The PBE density functional contains constants that programs store with different numbers of digits. Here the energies of a neon and an argon atom, calculated without relativity in a fixed Gaussian basis, are followed as four long constants are replaced by shorter ones. Two set the strength of the gradient corrections: $\mu$ for exchange, $\beta$ for correlation. The others belong to correlation: $a$ scales its uniform-gas part, and $\gamma$ its gradient part. In the last step, $\mu$ is recomputed from the short $\beta$.

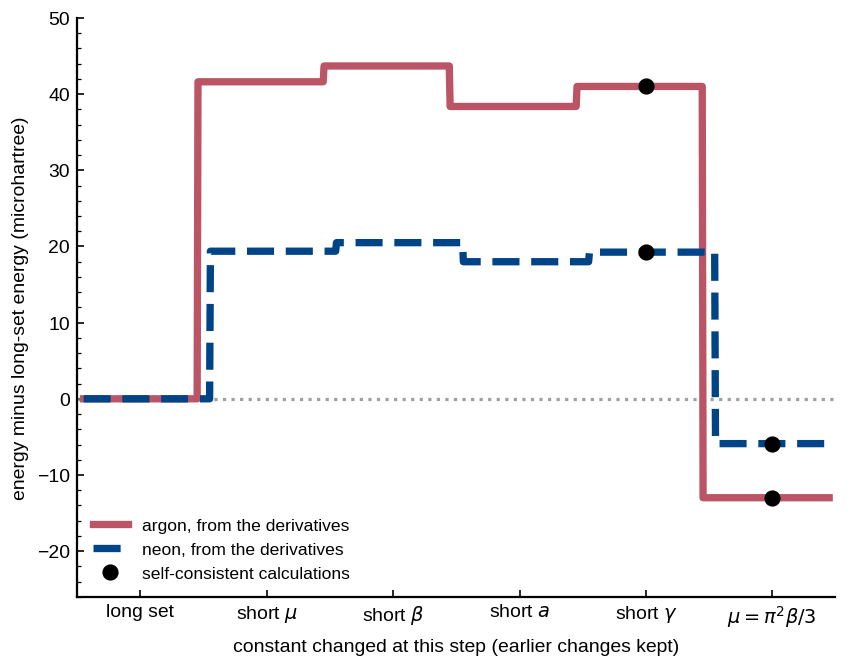

1. **The first riser is the tallest of the first four.** Shortening $\mu$ lowers it by $4.97\times10^{-6}$, and the energy goes up, because a smaller $\mu$ weakens the exchange energy, which is negative. Divide the height of argon's riser by this change and you have the slope $dE/d\mu$, in hartree per unit of $\mu$.

2. **The next three steps are small and do not all go the same way.** All three constants were rounded upward, so each step's direction gives the sign of its slope. Only one constant lowers the energy when it grows. Its change is just $0.30\times10^{-6}$, yet argon's step is about 5 microhartree, so its slope is roughly twice that of $\mu$. The first riser is tall because $\mu$ was changed about 17 times as much.

3. **Neon repeats argon's pattern at roughly half the height.** Both atoms receive identical changes, so the ratio of heights is a ratio of slopes. Argon's total energy is about four times neon's, but the shifts do not follow it: these constants act only on exchange and correlation, a small part of the total.

4. **The black points lie on the lines.** The lines keep the electron density fixed; for the points it was allowed to readjust. The agreement has a reason: a self-consistent energy is stationary with respect to the density, so the readjustment contributes only at second order in the tiny changes.

5. **The last riser goes down, and further than the first went up.** Only $\mu$ changes here, so the slope from observation 1 applies again. The new value comes from $\mu=\pi^2\beta/3$, the condition that makes the leading gradient terms of exchange and correlation cancel. It lies $6.45\times10^{-6}$ above the short $\mu$, so the drop should be $6.45/4.97\approx1.3$ times the first rise. Check this for either atom.

6. **Both lines end below zero.** Rounding $\beta$ upward by $0.45\times10^{-6}$ puts the recomputed $\mu$ above its original long value by $\pi^2/3\approx3.3$ times as much, about $1.5\times10^{-6}$. Multiplied by argon's slope, that gives about $-12$ microhartree, nearly the whole final shift. Compare it with argon's small step at "short $\beta$": the same rounding acts about six times as strongly through $\mu$, and with the opposite sign. A constant's influence therefore includes everything that is computed from it.